# Emission rate from detailed balance and the trap signature

## 1. Premises and conventions

- An electron trap has two charge states: empty (0) and filled with one more electron (1). Traps are dilute and are occupied independently. Each charge state is thermalised over its internal states.
- The conduction band has one isotropic parabolic minimum at $E_c$, with mass $m^*$ and two spin states. Its electrons are nondegenerate.
- The emission rate per filled trap, $e_n$, depends on temperature $T$ alone. Its equilibrium value therefore also applies in a depletion region.
- The capture rate per empty trap is $c_n n$, where $n$ is the electron density. The cross-section is defined by $c_n=\sigma_n v_{th}$, with $v_{th}$ the root-mean-square thermal speed.
- $k$ is Boltzmann's constant, $h$ is Planck's constant and $E_F$ is the Fermi level. Pressure is constant.

In a depletion region without capture or exchange with the valence band, the filled-trap density obeys $\dot n_T=-e_n n_T$. It decays as $\exp(-e_n t)$, so the time constant of the transient gives $e_n$.

## 2. Electron density and thermal speed

Count two spin states per phase-space cell $h^3$ and use Boltzmann occupation:

$$n=e^{-(E_c-E_F)/kT}\int_0^\infty \frac{8\pi p^2}{h^3}\,e^{-p^2/2m^*kT}\,dp .$$

The Gaussian integral gives

$$n=N_c\,e^{-(E_c-E_F)/kT},\qquad N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}.$$

The same distribution gives $\langle p^2\rangle=3m^*kT$, hence

$$v_{th}=\sqrt{3kT/m^*}.$$

## 3. Equilibrium occupation of the trap

Let $G_0$ and $G_1$ be the free energies of the crystal with the trap empty and filled. They include all internal degeneracies and vibrations. The filled state holds one more electron, taken from a reservoir at $E_F$. The filled fraction $f$ therefore satisfies

$$\frac{f}{1-f}=e^{-(G_1-G_0-E_F)/kT}.$$

Define the free energy needed to move the electron from the trap to the band edge:

$$\Delta G=E_c+G_0-G_1 .$$

Then

$$\frac{f}{1-f}=e^{(E_F-E_c+\Delta G)/kT}.$$

The trap is half filled when $E_F=E_c-\Delta G$. This energy is the transition level at temperature $T$.

**Degeneracy.** Write $G_i=\tilde G_i-kT\ln g_i$, with $g_i$ the electronic degeneracy of state $i$. Then

$$\Delta G=E_c+\tilde G_0-\tilde G_1-kT\ln(g_0/g_1).$$

The degeneracies add $k\ln(g_0/g_1)$ to the entropy of emission. They must not be inserted again as a separate factor. The spin factor of the band is already in $N_c$.

## 4. Detailed balance

In equilibrium, capture from the conduction band balances emission into it, separately from any other process. For trap density $N_T$,

$$e_n N_T f=\sigma_n v_{th}\,n\,N_T(1-f).$$

Solve for $e_n$ and insert sections 2 and 3:

$$e_n=\sigma_n v_{th}\,N_c\,e^{-(E_c-E_F)/kT}\,e^{-(E_F-E_c+\Delta G)/kT}.$$

$E_F$ and $E_c$ cancel:

$$\boxed{e_n=\sigma_n v_{th}N_c\,e^{-\Delta G/kT}}$$

The exponent contains the free energy $\Delta G$, and $\sigma_n$ is the cross-section at the same temperature.

## 5. The factor $T^2$

$N_c$ varies as $T^{3/2}$ and $v_{th}$ as $T^{1/2}$. Their product is

$$v_{th}N_c=\gamma T^2,\qquad \gamma=2\sqrt3\,(2\pi)^{3/2}\,\frac{m^*k^2}{h^3}.$$

With $m_0$ the free-electron mass, $\gamma$ equals 3.26 × 10²¹ $\mathrm{cm^{-2}\,s^{-1}\,K^{-2}}$ times $m^*/m_0$.

## 6. From free energy to signature

Define $\Delta S=-d\Delta G/dT$ and $\Delta H=\Delta G+T\Delta S$. Assume the capture law

$$\sigma_n=\sigma_\infty e^{-E_\sigma/kT}.$$

First take $\Delta H$ and $\Delta S$ constant over the temperature range. Substituting $\Delta G=\Delta H-T\Delta S$ gives

$$e_n=\gamma T^2\,\sigma_\infty e^{\Delta S/k}\,e^{-(\Delta H+E_\sigma)/kT}.$$

Therefore

$$\boxed{e_n=\gamma T^2\sigma_{app}e^{-E_a/kT},\quad E_a=\Delta H+E_\sigma,\quad \sigma_{app}=\sigma_\infty e^{\Delta S/k}}$$

The pair $(E_a,\sigma_{app})$ is the trap signature. A plot of $\ln(e_n/T^2)$ against $1/kT$ has slope $-E_a$ and intercept $\ln(\gamma\sigma_{app})$, with the argument taken as a number in fixed units.

**If $\Delta H$ and $\Delta S$ vary with $T$.** Put $b=1/kT$, so $dT/db=-kT^2$. Then

$$\frac{d(b\,\Delta G)}{db}=\Delta G+b\,(-\Delta S)(-kT^2)=\Delta G+T\Delta S=\Delta H .$$

The tangent to the plot at $T$ still has slope $-(\Delta H+E_\sigma)$, now with $\Delta H$ taken at $T$. Extending it to $b=0$ gives the intercept

$$\ln(\gamma\sigma_\infty)-b\,\Delta G+b\,\Delta H=\ln(\gamma\sigma_\infty)+\Delta S/k .$$

Both boxed identifications thus hold locally.

**If the factor $T^2$ is not divided out.** Since $\ln T^2=-2\ln b+\text{const}$, a plot of $\ln e_n$ has slope $-(E_a+2kT)$.

## 7. What the signature means

1. **$E_a$ is an enthalpy plus a capture barrier.** The depth of the transition level is instead
$$\Delta G(T)=E_a-E_\sigma-T\Delta S .$$

2. **$\sigma_{app}$ is an extrapolated prefactor.** Dividing it by the cross-section at $T$ gives
$$\frac{\sigma_{app}}{\sigma_n(T)}=e^{\Delta S/k+E_\sigma/kT}=e^{(E_a-\Delta G)/kT}.$$
The change of prefactor compensates the change of exponent. Use either $(E_a,\sigma_{app})$ or $(\Delta G,\sigma_n)$, without mixing the pairs.

3. **Emission data do not separate the parts.** The rate is unchanged under
$$\Delta H\to\Delta H-\delta,\qquad E_\sigma\to E_\sigma+\delta,$$
and under
$$\sigma_\infty\to\lambda\sigma_\infty,\qquad \Delta S\to\Delta S-k\ln\lambda .$$
A separate measurement of $\sigma_n(T)$ supplies $E_\sigma$ and $\sigma_\infty$. Then $\Delta H=E_a-E_\sigma$ and $\Delta S=k\ln(\sigma_{app}/\sigma_\infty)$.

4. **$\sigma_{app}$ depends on the convention for $\gamma$.** The intercept fixes the product $\gamma\sigma_{app}$, so a larger adopted $m^*$ gives a proportionally smaller $\sigma_{app}$. The mean speed is $\sqrt{8kT/\pi m^*}$. Using it in place of the root-mean-square speed multiplies $\sigma_{app}$ by $\sqrt{3\pi/8}$, or 1.09. $E_a$ is unchanged.

## 8. Illustration: a model E3 level in n-GaN

Take the label $E_c-E_a$ with $E_a$ = 0.60 eV as given. The remaining parameters are assumed for the model:

- mass ratio $m^*/m_0$ = 0.2;
- capture barrier $E_\sigma$ = 0.05 eV;
- capture prefactor $\sigma_\infty$ = 10⁻¹⁵ cm²;
- total entropy $\Delta S/k$ = 2, degeneracy included.

$\Delta H$ and $\Delta S$ are constant over the range used.

**Signature.** The enthalpy is $\Delta H=E_a-E_\sigma$ = 0.550 eV. The apparent cross-section is $\sigma_{app}=\sigma_\infty e^{\Delta S/k}$ = 7.39 × 10⁻¹⁵ cm². The mass gives $\gamma$ = 6.51 × 10²⁰ $\mathrm{cm^{-2}\,s^{-1}\,K^{-2}}$.

**Rates.** Evaluate $e_n=\sigma_n v_{th}N_c e^{-\Delta G/kT}$ directly:

| $T$ (K) | $\sigma_n$ (cm²) | $\Delta G$ (eV) | $e_n$ (s⁻¹) |
|---|---|---|---|
| 280 | 1.26 × 10⁻¹⁶ | 0.502 | 5.99 |
| 300 | 1.45 × 10⁻¹⁶ | 0.498 | 36.1 |
| 320 | 1.63 × 10⁻¹⁶ | 0.495 | 175 |

**Back to the signature.** Let $T_1$ and $T_2$ be the lowest and highest temperatures in the table, with rates $e_1$ and $e_2$. The two-point slope is

$$E_a=\frac{k\,\ln\!\left[(e_2/T_2^2)/(e_1/T_1^2)\right]}{1/T_1-1/T_2},$$

which returns 0.600 eV. The rate at 300 K then gives

$$\sigma_{app}=\frac{e_n}{\gamma T^2}\,e^{E_a/kT},$$

or 7.39 × 10⁻¹⁵ cm². Both agree with the signature above.

**Reading the result.** At 300 K the model's transition level lies 0.498 eV below $E_c$, less than the 0.60 eV of its label. The apparent cross-section is 51.1 times the cross-section for capture at that temperature.

Two straight lines meet at 300 K but reach $1/kT=0$ a factor of 51.1 apart. The steeper is the model's $e_n/T^2$, extrapolated with the constant pair $(E_a,\sigma_{app})$; the other keeps $\Delta G$ and $\sigma_n$ fixed at their 300 K values. Both pairs give the same rate at the crossing, but only the steeper line follows the model's rate away from it.

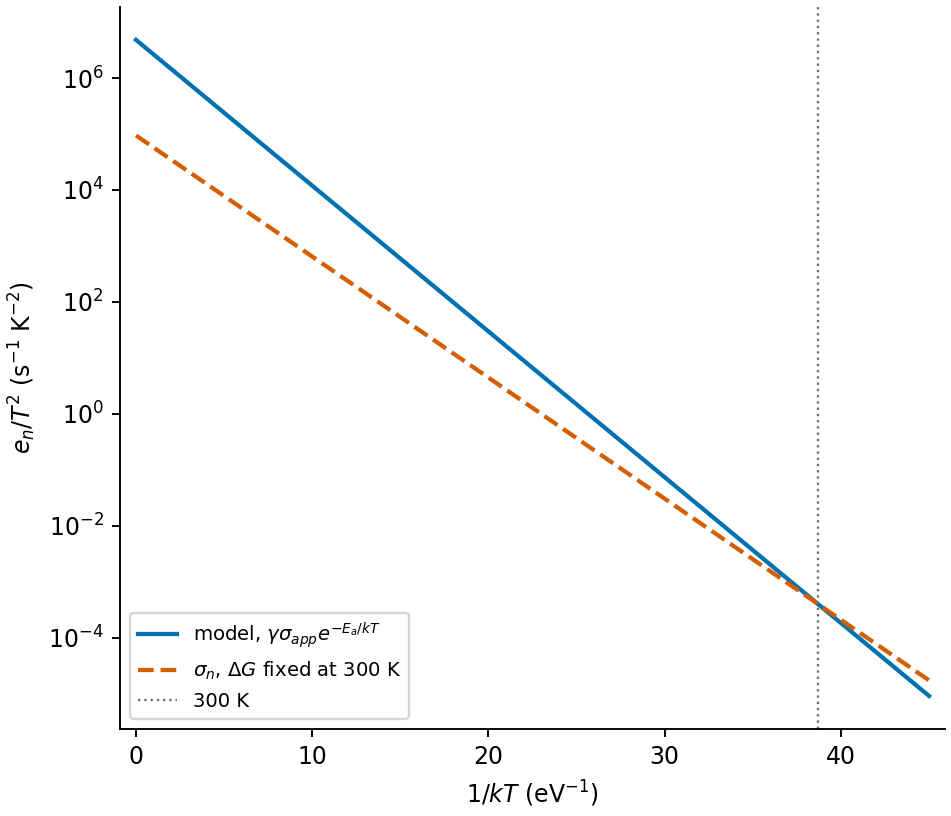

The compiled GaN band gap at 300 K is 3.44 eV (listed by Wing 2021). With it, the model's transition level lies 2.94 eV above the valence-band edge. Reading $E_a$ as the depth would place it at 2.84 eV. The difference is $E_\sigma+T\Delta S$ = 0.102 eV.